# Fibre diameter and solidity from two filter readings

## The problem

Air carrying silica particles of diameter 50 nm crosses a glass-fibre mat of thickness $L$ = 6 mm at face velocity $U$ = 10 cm/s. These readings are made for the exercise and rounded, with independent errors:

| Reading | Value | Relative standard error |
|---|---|---|
| Penetration $P$ (outlet over inlet concentration) | 0.067 | 3 % |
| Pressure drop $\Delta p$ | 162 Pa | 1 % |

The model uses an assumed viscosity $\mu$ = 1.8 × 10⁻⁵ Pa s and an assumed particle diffusivity $D$ = 2.4 × 10⁻⁹ m²/s. Treat $\mu$, $D$, $L$ and $U$ as free of error.

Find the model's fibre diameter $d_f=2a$, its solidity $\alpha$ (solid volume fraction), and their errors.

Take identical fibres lying across a steady, incompressible creeping flow without slip. The particles are points that follow the flow, diffuse, and stick on contact. The Péclet number $\mathrm{Pe}=Ud_f/D$ is large enough for the concentration layer to be thin compared with $a$.

## 1. The flow near a fibre

Kuwabara's model surrounds each fibre with a cell of radius $a/\sqrt\alpha$, with mean velocity $U$ and zero vorticity on its boundary. With $\rho=r/a$ and $\theta$ measured from the upstream stagnation point, the stream function is

$$\psi=\frac{Ua\sin\theta}{2\,\mathrm{Ku}}\left[2\rho\ln\rho-(1-\alpha)\rho+\frac{1-\alpha/2}{\rho}-\frac{\alpha\rho^3}{2}\right],$$

$$\mathrm{Ku}=-\tfrac12\ln\alpha-\tfrac34+\alpha-\tfrac14\alpha^2 .$$

The bracket and its slope vanish at $\rho=1$, where its second derivative is $4(1-\alpha)$. At small height $y=r-a$, therefore,

$$\psi=Ay^2\sin\theta,\qquad A=\frac{(1-\alpha)U}{a\,\mathrm{Ku}},$$

and the tangential velocity is $u=\partial\psi/\partial y=2Ay\sin\theta$.

**Predict:** how does the layer thickness $\delta$ change if $U$ rises eightfold?

## 2. The capture rate

It halves: balancing convection, $A\delta/a$, against diffusion, $D/\delta^2$, gives $\delta\propto U^{-1/3}$.

In a thin layer we retain diffusion normal to the surface. With $x=a\theta$ and $\psi$ as coordinates, the concentration obeys $\partial_x n=D\,\partial_\psi(u\,\partial_\psi n)$, where $u=2\sqrt{A\psi\sin\theta}$. Absorbing the angle into a new variable gives

$$\partial_\tau n=\partial_\psi\!\left(\sqrt\psi\,\partial_\psi n\right),\qquad \tau=2Da\sqrt A\int_0^\theta\!\sqrt{\sin\theta'}\,d\theta' .$$

Put $n=n_0\,g(s)$ with $s=\sqrt\psi/\tau^{1/3}$, $g(0)=0$ and $g(\infty)=1$. Then $g''+\tfrac43s^2g'=0$, so

$$g'(s)=g'(0)\,e^{-4s^3/9},\qquad g'(0)=\frac{(4/9)^{1/3}}{\Gamma(4/3)} .$$

The wall flux satisfies $D\,\partial_y n\,dx=\tfrac12n_0g'(0)\,\tau^{-1/3}d\tau$. Both sides together thus collect $J=\tfrac32n_0g'(0)\,\tau(\pi)^{2/3}$ per unit fibre length and time. The single-fibre efficiency, defined as $E_D=J/(n_0Ud_f)$, is

$$E_D=C\left(\frac{1-\alpha}{\mathrm{Ku}}\right)^{1/3}\mathrm{Pe}^{-2/3},\qquad C=\tfrac34\,g'(0)\,(4I)^{2/3}.$$

Here $I=\int_0^\pi\sqrt{\sin\theta}\,d\theta$ = 2.396, so $C$ = 2.892. At low solidity this becomes $E_D$ ≈ 2.9 $\mathrm{Ku}^{-1/3}\mathrm{Pe}^{-2/3}$; we keep the factor $1-\alpha$ below.

Defining $\delta$ by $4s^3/9=1$ at $\theta=\pi/2$ gives

$$\frac{\delta}{a}=\left[\frac{9I\,\mathrm{Ku}}{2(1-\alpha)\,\mathrm{Pe}}\right]^{1/3}.$$

**Predict:** do two readings fix the two unknowns uniquely?

## 3. The inversion

The fibre length per unit volume is $4\alpha/(\pi d_f^2)$. Let each fibre see the local mean concentration as $n_0$ and bear Kuwabara's drag, $4\pi\mu U/\mathrm{Ku}$ per unit length. Particle and force balances across the mat give

$$Y\equiv-\ln P=\frac{4\alpha LE_D}{\pi d_f},\qquad \Delta p=\frac{16\alpha\mu UL}{\mathrm{Ku}\,d_f^2}.$$

The second relation yields $d_f=\ell\sqrt{\alpha/\mathrm{Ku}}$, with $\ell=\sqrt{16\mu UL/\Delta p}$ = 32.7 µm. Substituting into the first leaves

$$G(\alpha)\equiv\alpha^{1/6}(1-\alpha)^{1/3}\,\mathrm{Ku}^{1/2}=\frac{\pi\ell Y}{4CL}\left(\frac{U\ell}{D}\right)^{2/3}.$$

The data give $Y$ = 2.70 and $G$ = 0.491. Since $G$ vanishes as $\alpha\to0$ and as $\alpha\to1$, a positive value below its peak occurs at least twice. Solving numerically:

| Root | $\alpha$ | $d_f$ (µm) | Pe | $\delta/a$ |
|---|---|---|---|---|
| First | 0.080 | 12.0 | 500 | 0.24 |
| Second | 4.8 × 10⁻⁴ | 0.41 | 17 | 1.2 |

The second root has $\delta>a$, contradicting the thin-layer premise, so we discard it. For the first, $\delta$ is about a quarter of $a$, the particle radius is 1.7 % of $\delta$, and $E_D$ = 0.053.

Why do the same two readings allow such different solidities? The plot shows $G(\alpha)$ on a logarithmic solidity axis, with a horizontal line at the value $G$ = 0.491 fixed by the readings. The curve rises to a single broad peak of 0.58 and falls again, so it meets the line once on each side: at the discarded root, $\alpha$ = 4.8 × 10⁻⁴, and at the root we keep, $\alpha$ = 0.080.

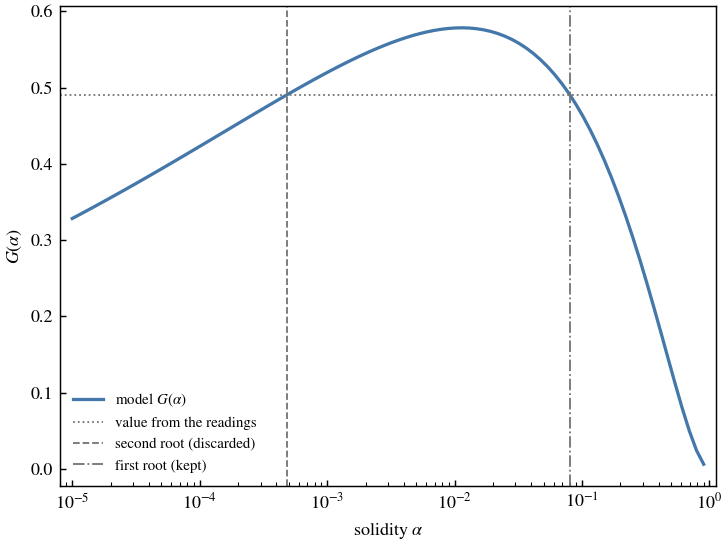

**Predict:** will $\alpha$ and $d_f$ be as precise as the readings?

## 4. How the errors carry through

Write $\varepsilon$ for a small relative change and $\sigma$ for a relative standard error. The logarithm gives $\varepsilon_Y=-\varepsilon_P/Y$, so $\sigma_Y$ = 1.1 %. With

$$k=-\frac{d\ln\mathrm{Ku}}{d\ln\alpha}=\frac{(1-\alpha)^2}{2\,\mathrm{Ku}},\qquad b=1+\frac k3-\frac{\alpha}{3(1-\alpha)},\qquad q=1+k,$$

logarithmic differentiation of the two balances gives

$$\varepsilon_Y=b\,\varepsilon_\alpha-\tfrac53\varepsilon_d,\qquad \varepsilon_{\Delta p}=q\,\varepsilon_\alpha-2\varepsilon_d .$$

Solving, with $H=\tfrac53q-2b$,

$$\varepsilon_\alpha=\frac{\tfrac53\varepsilon_{\Delta p}-2\varepsilon_Y}{H},\qquad \varepsilon_d=\frac{b\,\varepsilon_{\Delta p}-q\,\varepsilon_Y}{H}.$$

Independent errors add in quadrature, so to first order

$$\sigma_\alpha=\frac{\sqrt{\tfrac{25}{9}\sigma_{\Delta p}^2+4\sigma_Y^2}}{|H|},\qquad \sigma_d=\frac{\sqrt{b^2\sigma_{\Delta p}^2+q^2\sigma_Y^2}}{|H|}.$$

Here $b$ = 1.21, $q$ = 1.72 and $H$ = 0.441, giving $\sigma_\alpha$ = 6.3 % and $\sigma_d$ = 5.1 %. Both exceed the relative error of either reading. The model's parameters are

**$\alpha$ = 0.080 ± 0.005 and $d_f$ = (12.0 ± 0.6) µm.**

Because $d\ln G/d\ln\alpha=-H/2$, these first-order errors diverge at the peak of $G$, at $\alpha$ = 0.011.

**Predict:** would an independent value of $\alpha$ sharpen $d_f$?

## 5. Separating the unknowns

The two inferred errors have the correlation coefficient

$$\frac{\tfrac53b\,\sigma_{\Delta p}^2+2q\,\sigma_Y^2}{H^2\sigma_\alpha\sigma_d},$$

which equals 0.997: a denser mat of thicker fibres gives nearly the same readings. Suppose instead that weighing supplies $\alpha$ with an independent relative error $\sigma_w$ = 1 %. The penetration relation then gives $\varepsilon_d=\tfrac35(b\,\varepsilon_\alpha-\varepsilon_Y)$, so $\sigma_d=\tfrac35\sqrt{b^2\sigma_w^2+\sigma_Y^2}$. The diameter's error falls from 5.1 % to 0.99 %.